Constraint count of a hydrogenated silicon network

A network of N atoms has 3N coordinates. Its bond lengths and bond angles impose conditions, called constraints, on the displacements of the atoms. Comparing the two numbers bounds how many deformations cost no energy and how many constraints are redundant. The comparison is made here for a model of hydrogenated amorphous silicon (a-Si:H).

Premises

P1. The network is finite, connected and free of external supports. It has N_Si silicon atoms and N_H hydrogen atoms, with N = N_Si + N_H. The hydrogen fraction is x = N_H/N, and the H-to-Si ratio is y = N_H/N_Si = x/(1 − x).

P2. Each Si atom is bonded to four different atoms, and each H atom to one Si atom. This holds at the surface too. There are no dangling bonds, bridging H atoms or H₂ molecules.

P3. At each Si atom, no three of the four bond directions lie in one plane. The regular tetrahedron meets this condition.

P4. Each bond length carries a spring, and so does the cosine of each angle between two bonds of the same atom. All springs have positive stiffness and are at rest in the reference structure. The energy has no other terms: twisting about a bond and the approach of nonbonded atoms carry no energy of their own.

P5. Displacements are small. Lengths and cosines are taken to first order in them, and the energy to second order.

Step 1. From springs to linear constraints

Let atom i move by the vector dᵢ. A bond from atom i to atom j, of length ℓ and unit direction u, changes by

δℓ = u·(dⱼ − dᵢ),  δu = (dⱼ − dᵢ − u δℓ)/ℓ.  (1)

The change δu is perpendicular to u. For two bonds leaving the same atom in directions u and v, the cosine of the angle is u·v, and it changes by

δ(u·v) = v·δu + u·δv.  (2)

With stretching stiffnesses k and bending stiffnesses g, the energy is

E = ½ Σ k (δℓ)² + ½ Σ g [δ(u·v)]²,  (3)

where the sums run over bonds and angles. No term is negative, so E vanishes if and only if every δℓ and every δ(u·v) vanishes. Each of these conditions is linear in the displacements and is one constraint. A displacement pattern that meets them all is called a zero mode. The set of zero modes is therefore independent of the values of k and g.

Step 2. Stretching constraints

Let B be the number of Si–Si bonds. The Si atoms offer 4N_Si bond ends. Each Si–Si bond uses two of them and each Si–H bond uses one, so

B = 2N_Si − N_H/2.  (4)

There are N_H bonds of the Si–H type. The number of stretching constraints, one for each bond, is then

B + N_H = 2N_Si + N_H/2.  (5)

This amounts to sharing each bond equally between its two atoms: 2 constraints for Si and 1/2 for H. The other half of each Si–H bond is included in the 2 of its silicon atom.

Step 3. Bending constraints

The four bond directions u₁, …, u₄ of a Si atom form six angles. Five of the six constraints are independent, as follows.

Each δu is perpendicular to its own u and has two free components, which makes eight in all. Suppose that all six cosines stay unchanged. By P3, u₁, u₂ and u₃ form a basis, so a linear map A is defined by Auₘ = δuₘ for m = 1, 2, 3. The constancy of the angles and of the unit lengths gives

uₘ·Auₙ + uₙ·Auₘ = 0 for m, n = 1, 2, 3.

Hence A is antisymmetric, which means that it is an infinitesimal rotation. For the fourth direction, Eq. (2) gives

uₘ·δu₄ = −u₄·Auₘ = uₘ·Au₄ for m = 1, 2, 3,

so δu₄ = Au₄. All four directions thus turn together. Conversely, any common rotation preserves the angles. Rotations have three parameters, so the angle conditions remove 8 − 3 = 5 freedoms. We keep five independent angle constraints at each Si atom; the sixth follows from them.

A hydrogen atom has one bond, so no angle has its vertex there, and it contributes no bending constraint. The angles H–Si–H and H–Si–Si are already among those of the silicon atom.

Step 4. The mean count

Adding the 5N_Si bending constraints to Eq. (5) gives the total

N_c = 7N_Si + N_H/2.  (6)

Division by N gives the mean count per atom,

n_c = 7(1 − x) + x/2 = 7 − 13x/2.  (7)

It depends on the composition and is unaffected by how the hydrogen is divided among SiH, SiH₂ and SiH₃ groups. Setting n_c equal to the three coordinates per atom gives 13x/2 = 4, so the balance lies at

x_c = 8/13 ≈ 0.615,  y_c = 8/5.  (8)

By Eq. (4), a Si atom has on average z = 2B/N_Si = 4 − y silicon neighbours. At the balance, z = 12/5.

Step 5. What the count proves

Collect the constraints as the rows of a matrix C with N_c rows and 3N columns, and let ρ be its rank. The zero modes are the solutions of Cd = 0, where d lists all displacements. By the rank–nullity theorem, the number of independent zero modes is F = 3N − ρ. It includes the six rigid motions of the whole network.

The number of redundant constraints is S = N_c − ρ. It equals the number of independent vectors t with Cᵀt = 0, where Cᵀ is the transpose. Such a t is a self-stress: a set of spring tensions that leaves no net force on any atom. A prescribed set e of changes in the constrained lengths and cosines can be produced by a displacement, Cd = e, if and only if t·e = 0 for every self-stress. Each redundancy thus puts one compatibility condition on the local geometry.

Subtracting S from F eliminates the rank and gives the Maxwell–Calladine relation,

F − S = 3N − N_c = 5N_H/2 − 4N_Si = N(13x/2 − 4).  (9)

Neither F nor S can be negative, so

S/N ≥ 4 − 13x/2,  F/N ≥ 13x/2 − 4.  (10)

For x < 8/13 the first bound is positive, and the network is called overconstrained. For x > 8/13 the second is positive, and it is called underconstrained. The rigid motions contribute 6/N to F/N, which vanishes for large N. In that limit the second bound applies to the internal zero modes, also called floppy modes.

Step 6. A second count, by hinges

In a zero mode, each Si atom and its four neighbours move as a rigid unit, because their lengths and angles are fixed. A unit has six freedoms. The units of two bonded Si atoms share those two atoms, so their relative motion is a rotation about the bond. Each Si–Si bond is therefore a hinge that imposes five conditions. Freedoms minus conditions come to

6N_Si − 5B = 5N_H/2 − 4N_Si,  (11)

in agreement with Eq. (9). Both counts describe the same zero modes, so they have the same F and the same S. The floppy modes are combinations of twists about Si–Si bonds.

A network without rings can be built one unit at a time, each new unit adding one free twist. For SiₙH₂ₙ₊₂ this gives F = n + 5. Equation (9) gives F − S = n + 5, so S = 0.

The count can also be checked by diagonalising the stiffness matrix of Eq. (3). Take model molecules with assumed regular tetrahedral angles and equal bond lengths:

SiH₄: N_c = 9, 3N − N_c = 6
Si₂H₆: N_c = 17, 3N − N_c = 7
Si₃H₈: N_c = 25, 3N − N_c = 8
Si₆H₁₂, chair-shaped ring: N_c = 48, 3N − N_c = 6

In each case the number of zero eigenvalues equals 3N − N_c, so these four have no redundant constraint.

In general the bounds (10) need not be equalities. An SiH₃ group can twist about its Si–Si bond even in an overconstrained network. A ring of five Si atoms has 5 × 6 freedoms and 5 × 5 hinge conditions. The difference is five, yet the ring has six rigid motions, so it contains at least one redundancy even in an underconstrained network.

Step 7. The composition range of a connected network

Connecting N_Si atoms takes at least N_Si − 1 bonds. With Eq. (4) this gives N_H ≤ 2N_Si + 2, so for large N we have y ≤ 2 and x ≤ 2/3. A large connected network is therefore underconstrained in the range

8/13 < x ≤ 2/3.  (12)

The upper end is reached by the polysilane chain (SiH₂)ₙ, with one twist per Si atom, or 1/3 per atom. A film with x between 1/2 and 8/13 has more H than Si and is still overconstrained.

Step 4 gave the mean count n_c, which is plotted here with its bending part 5(1 − x) and its stretching part 2 − 3x/2, up to the limit x = 2/3 of a large connected network. Both parts fall as hydrogen replaces silicon, the bending part faster. The total drops below the three coordinates per atom at x_c ≈ 0.615, so only the narrow range at the right is underconstrained.

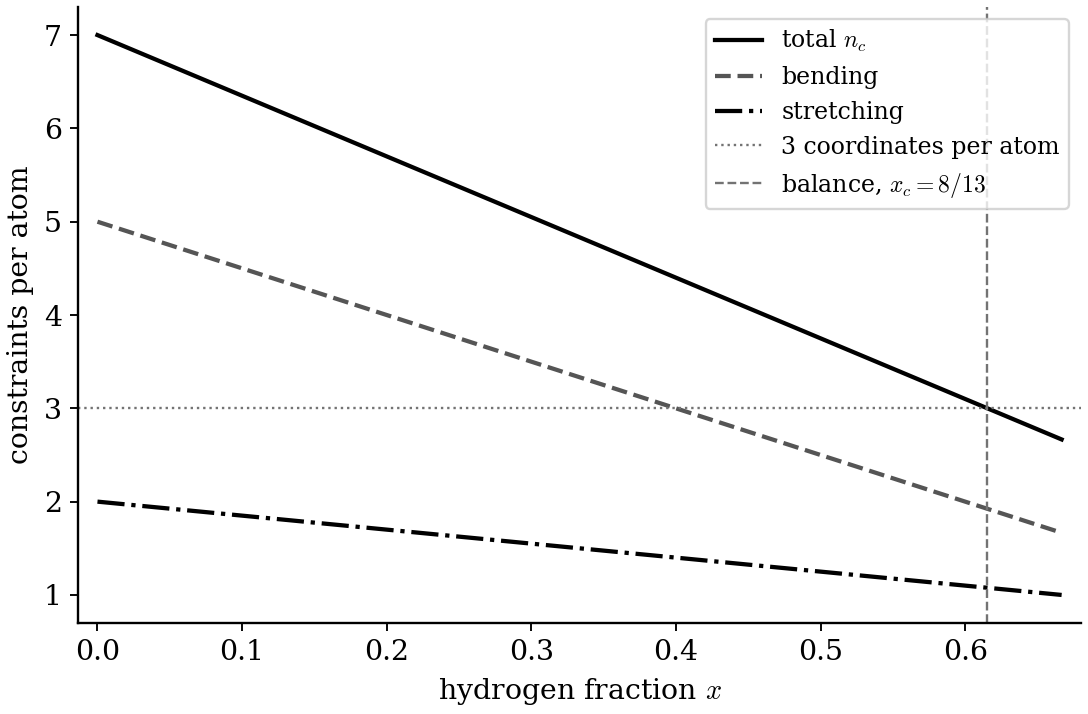

Step 8. Strands and cross-links

Define a polysilane-like film as a large network of SiH₂ strands joined at SiH branch points, with 1 < y < 2. Let p₁ and p₂ be the fractions of Si atoms in SiH and SiH₂ groups. From p₁ + p₂ = 1 and p₁ + 2p₂ = y,

p₁ = 2 − y,  p₂ = y − 1.  (13)

Three strands end at each branch point, and each strand has two ends, so there are 3p₁/2 strands per Si atom. A direct bond between branch points counts as a strand with no SiH₂ group. The mean number of SiH₂ groups per strand is

m = 2(y − 1)/[3(2 − y)].  (14)

By Eq. (9), F − S per Si atom is 5y/2 − 4. Per strand it is (5y − 8)/[3(2 − y)] = m − 1. The balance thus corresponds to one SiH₂ group per strand on average.

Now let two H atoms leave the film as H₂, and let their two Si atoms form a new bond, so that the premises hold again. N_Si is unchanged and N_H falls by 2, so each such cross-link lowers F − S by 5. Starting from y > 8/5, the fraction of the hydrogen that must leave to reach the balance is

w = 1 − 8/(5y).  (15)

Numerical illustration

Take a polysilane-like model film with x = 0.64 and an assumed silicon number density of 2 × 10²² cm⁻³. Its H-to-Si ratio is y = 1.78. By Eq. (13), 77.8% of its Si atoms are in SiH₂ groups and 22.2% are branch points. A strand holds on average m = 2.33 SiH₂ groups.

Equation (7) gives n_c = 2.84 constraints per atom, fewer than 3, and the film lies in the range (12). By Eq. (10) it has at least 0.160 floppy modes per atom, or 0.444 per Si atom. At the assumed density this is at least 8.89 × 10²¹ floppy modes per cm³. For comparison, a network with x = 0.10 has n_c = 6.35, more than twice its three coordinates per atom, and at least 3.35 redundant constraints per atom.

The polysilane-like film reaches the balance after forming 1.78 × 10²¹ cross-links per cm³ of its initial volume, one fifth of the lower bound on its floppy modes. By Eq. (15), this takes the loss of 10% of its hydrogen. Further cross-linking makes it overconstrained.